Andersen piston equations from scaled coordinates

The result

A gas of N molecules fills a cubic periodic cell of volume V and edge ℓ = V^(1/3). The volume is a dynamical variable with inertia M, and a constant external pressure P acts on it. The equations of motion are

(1) ṙ_i = p_i/m + (1/3)(V̇/V) r_i
(2) ṗ_i = F_i − (1/3)(V̇/V) p_i
(3) M V̈ = P_int − P, with P_int = (1/3)(Σ p_i²/m + W)/V

and they conserve

(4) E = Σ p_i²/(2m) + U + p_V²/(2M) + P V, with p_V = M V̇.

Two derivations follow. The first starts from a Lagrangian in scaled coordinates. The second works in real coordinates and asks which equations leave a chosen family of probability densities stationary.

Conventions

The model is nitrogen gas in which each molecule is one site of mass m, without rotation or vibration. Positions r_i are unwrapped: a molecule that leaves the cell keeps its continuous coordinate. The symbol r_i·F_i denotes a scalar product, and a dot over a symbol is a time derivative.

The potential energy is a sum over pairs, U = Σ_(i<j) u(r_ij), where r_ij is the length of the nearest-image displacement

(5) **r**_ij = r_i − r_j + ℓ n_ij.

Here n_ij is a vector of integers. The pair energy u and its slope u′ go continuously to zero at a cutoff shorter than ℓ/2 and stay zero beyond it. When the nearest image changes, the old and the new image are both at least ℓ/2 away, so U and the forces do not jump. Between such changes n_ij is constant.

The force on i from j is F_ij = −u′(r_ij) **r**_ij/r_ij, and F_i is the sum of F_ij over all j. The virial is

(6) W = Σ_(i<j) **r**_ij·F_ij.

If every n_ij is zero, then F_ji = −F_ij turns this sum into Σ r_i·F_i. With periodic images the pair form (6) is the one that both derivations produce.

Derivation 1: Lagrangian in scaled coordinates

Step 1. Choose the variables. Write r_i = V^(1/3) s_i, and treat the dimensionless s_i and the volume V as independent coordinates. The Lagrangian is

(7) L = Σ (m/2) V^(2/3) ṡ_i² − U + (M/2) V̇² − P V.

In these variables the pair displacement (5) is V^(1/3) (s_i − s_j + n_ij), so U depends on V at fixed s.

Step 2. Find the momenta. The momentum conjugate to s_i is

π_i = ∂L/∂ṡ_i = m V^(2/3) ṡ_i.

Define the real-space momentum as p_i = π_i/V^(1/3) = m V^(1/3) ṡ_i. The momentum conjugate to V is p_V = M V̇.

Step 3. Differentiate the position. The product rule gives

ṙ_i = V^(1/3) ṡ_i + (1/3) V^(−2/3) V̇ s_i.

The first term is p_i/m. In the second, s_i = V^(−1/3) r_i, which gives (1/3)(V̇/V) r_i. This is equation (1). The momentum p_i therefore measures motion relative to the uniformly expanding cell.

Step 4. Apply the Euler–Lagrange equation to s_i. The kinetic term does not contain s_i, and ∂r_i/∂s_i = V^(1/3), so

π̇_i = −∂U/∂s_i = V^(1/3) F_i.

Since π_i = V^(1/3) p_i, the left side is also

π̇_i = V^(1/3) [ṗ_i + (1/3)(V̇/V) p_i].

Dividing both forms by V^(1/3) gives equation (2).

Step 5. Apply the Euler–Lagrange equation to V. The left side is d(M V̇)/dt = M V̈. The right side is ∂L/∂V at fixed s, ṡ and V̇, and it has three parts.

The kinetic part is

Σ (m/2)(2/3) V^(−1/3) ṡ_i² = (1/3)(1/V) Σ m V^(2/3) ṡ_i² = (1/3)(1/V) Σ p_i²/m.

For the potential part, each pair distance is V^(1/3) times a quantity fixed by s, so ∂r_ij/∂V = (1/3) r_ij/V. Therefore

−∂U/∂V = −(1/3) Σ_(i<j) u′(r_ij) r_ij/V = (1/3) W/V.

The last part is −P. Their sum is equation (3).

Step 6. Find the conserved quantity. L has no explicit time dependence, so the energy function

Σ ṡ_i·∂L/∂ṡ_i + V̇ ∂L/∂V̇ − L

is constant. Its first term is Σ m V^(2/3) ṡ_i², twice the kinetic term in L. Its second term is M V̇², twice the piston term in L. Subtracting L leaves one copy of each, plus U and P V. With m V^(2/3) ṡ_i² = p_i²/m, the result is equation (4).

Derivation 2: stationary densities in real coordinates

This derivation uses neither a Lagrangian nor scaled coordinates. It fixes the form of the motion up to two unknown functions and finds them from one requirement.

Step 1. State the form. The periodic images must move with the cell. The image of a molecule one edge away along x has position r_i + ℓ e_x, and its velocity must exceed ṙ_i by ℓ̇ e_x, where ℓ̇ = (1/3)(V̇/V) ℓ. A velocity term (1/3)(V̇/V) r_i meets this condition. Take

ṙ_i = p_i/m + (1/3)(V̇/V) r_i
ṗ_i = F_i − λ(V) V̇ p_i
V̇ = p_V/M
ṗ_V = G.

The coefficient λ depends on V. The piston force G may depend on all positions, all momenta, V and p_V, and it is a smooth function of p_V. Both λ and G are unknown.

Step 2. State the requirement. Let Γ stand for all the variables r, p, V and p_V. A probability density f(Γ, t) obeys the continuity equation

∂f/∂t + Σ ∂(f Γ̇)/∂Γ = 0.

Require that f = g(E) be a stationary solution for every smooth function g, with E given by (4). The product rule turns this into

(8) g(E) D + g′(E) dE/dt = 0, with D = Σ ∂Γ̇/∂Γ.

The choice g = 1 gives D = 0. The choice g = E then gives dE/dt = 0. The one requirement thus yields two conditions: the flow has zero divergence, and E is conserved.

Step 3. Use conservation to find G. The kinetic energy changes at the rate

Σ (p_i/m)·ṗ_i = Σ F_i·p_i/m − λ V̇ Σ p_i²/m.

For the potential energy, differentiate (5). The term ℓ n_ij changes at the rate (1/3)(V̇/V) ℓ n_ij, so

d**r**_ij/dt = (p_i − p_j)/m + (1/3)(V̇/V) **r**_ij.

Hence

dU/dt = −Σ_(i<j) F_ij·d**r**_ij/dt = −Σ F_i·p_i/m − (1/3)(V̇/V) W.

The piston kinetic energy changes at the rate p_V G/M = V̇ G, and P V at the rate P V̇. When the four rates are added, the terms in F_i·p_i cancel:

dE/dt = V̇ [G + P − λ Σ p_i²/m − (1/3) W/V].

This must vanish for every p_V. Wherever V̇ differs from zero the bracket is zero, and continuity of G carries this to V̇ = 0. Therefore

(9) G = λ Σ p_i²/m + (1/3) W/V − P.

Step 4. Use zero divergence to find λ. Each of the three position components of a molecule contributes (1/3)(V̇/V) to D. Each of its three momentum components contributes −λ V̇, because F_i does not depend on momentum. The rate V̇ = p_V/M does not depend on V, and G in (9) does not depend on p_V, so the piston variables contribute nothing. The sum over the N molecules is

(10) D = N V̇ (1/V − 3λ).

Setting D = 0 for every V̇ gives λ = (1/3)(1/V). With this value the momentum equation becomes (2), and (9) becomes G = P_int − P, which is (3). Equation (1) was part of the stated form, and (4) is conserved by Step 3.

Step 5. Read off what each condition does. Conservation alone leaves λ free, because (9) supplies a matching piston force for any λ(V). Zero divergence selects the value (1/3)(1/V). A program that uses a different drag coefficient together with the matching force (9) would still conserve E, so a flat record of E does not by itself confirm the coefficient in (2).

What each route assumes

Both routes assume a cubic cell that changes size but not shape, a constant P, a constant M, classical motion, and pair forces that vanish smoothly at a cutoff below ℓ/2 throughout the run.

Derivation 1 assumes the Lagrangian (7). Its kinetic term is built from V^(1/3) ṡ_i and not from the full velocity ṙ_i, which by (1) also contains (1/3)(V̇/V) r_i. Given that choice, the velocity equation, the drag coefficient, the piston force and the conserved quantity all follow.

Derivation 2 assumes the expansion term in ṙ_i, a drag proportional to V̇ p_i with a coefficient that depends on V, and the function E. It also assumes that every g(E) is stationary with respect to the plain volume element dr dp dV dp_V. Given these, λ and G are unique.

The routes therefore exchange a premise for a result: E is derived in the first and postulated in the second. Neither route assumes that the trajectory visits all states of given E, and neither proves it.

A worked case: nitrogen at 300 K and 100 bar

Take the model gas without interactions, U = 0, with molecular mass 28 amu and an assumed number of molecules N = 500. Temperature is defined through Σ p_i²/(2m) = (3/2) N k_B T. At the balance point P_int = P, equation (3) gives

V₀ = N k_B T/P = 207 nm³, with edge ℓ₀ = 5.92 nm.

With F_i = 0, equation (2) states that V^(1/3) p_i is constant. Then Σ p_i²/m varies as V^(−2/3), and the piston equation closes on itself:

(11) M V̈ = P [(V₀/V)^(5/3) − 1].

For a small displacement δ = V − V₀, the linear term is M δ̈ = −(5/3)(P/V₀) δ. The period is therefore

τ = 2π √((3/5) M V₀/P).

This relation sets M once a period is chosen. Choose τ equal to the time sound needs to cross the cell, τ = ℓ₀/c. For this structureless ideal gas the speed of sound is c = √((5/3) k_B T/m). Solving for M and using P V₀ = N k_B T gives

M = N m/(4π² V₀^(4/3)).

The numbers are τ = 15.4 ps and M = 0.289 amu/nm⁴. The unit of M is mass per length to the fourth power, so that M V̇² is an energy.

Now start the piston at rest at V = 0.98 V₀, with the constants V^(1/3) p_i unchanged from the balance point. The kinetic temperature is then T (V₀/V)^(2/3) = 304.1 K and the internal pressure is 103.4 bar. Equation (11) gives an initial acceleration V̈ = 0.713 nm³/ps², directed towards larger volume.

The full net pressure P_int − P touches its linear approximation at V₀ and lies above it on both sides, so the gas resists a compression more strongly than the linear term says and the pull back from an expansion is weaker. Both curves are for the gas without interactions at P = 100 bar, with the constants V^(1/3) p_i held at their values from the balance point. At the starting volume, V = 0.98 V₀, the two nearly coincide.

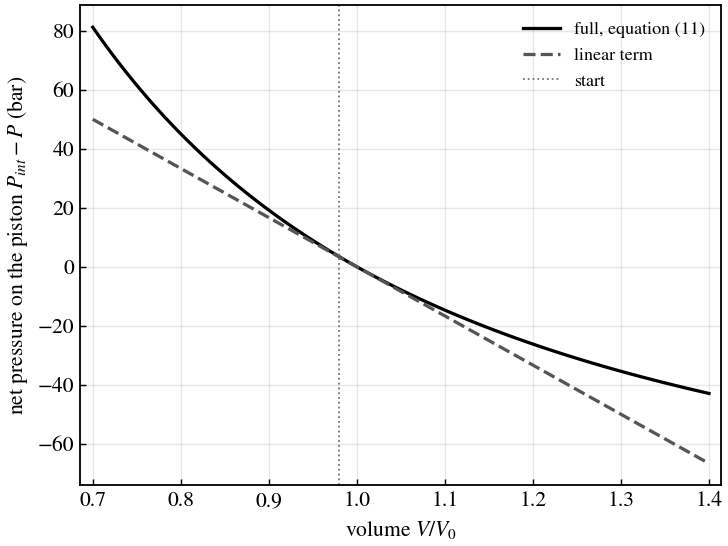

The conserved quantity gives the speed of the piston as it passes V₀. With x = V/V₀ at the start, the kinetic energy of the gas is (3/2) P V₀ x^(−2/3), and equating E at the two instants gives

(M/2) V̇² = P V₀ [x + (3/2) x^(−2/3) − 5/2].

The result is V̇ = 1.71 nm³/ps. At that moment two periodic images one edge apart separate at ℓ̇ = (1/3) V̇ ℓ₀/V₀ = 16.3 m/s. The root-mean-square value of one component of p_i/m is √(k_B T/m) = 298 m/s. The temperature and P_int are computed from p_i/m; the velocity ṙ_i contains the expansion of the cell as well.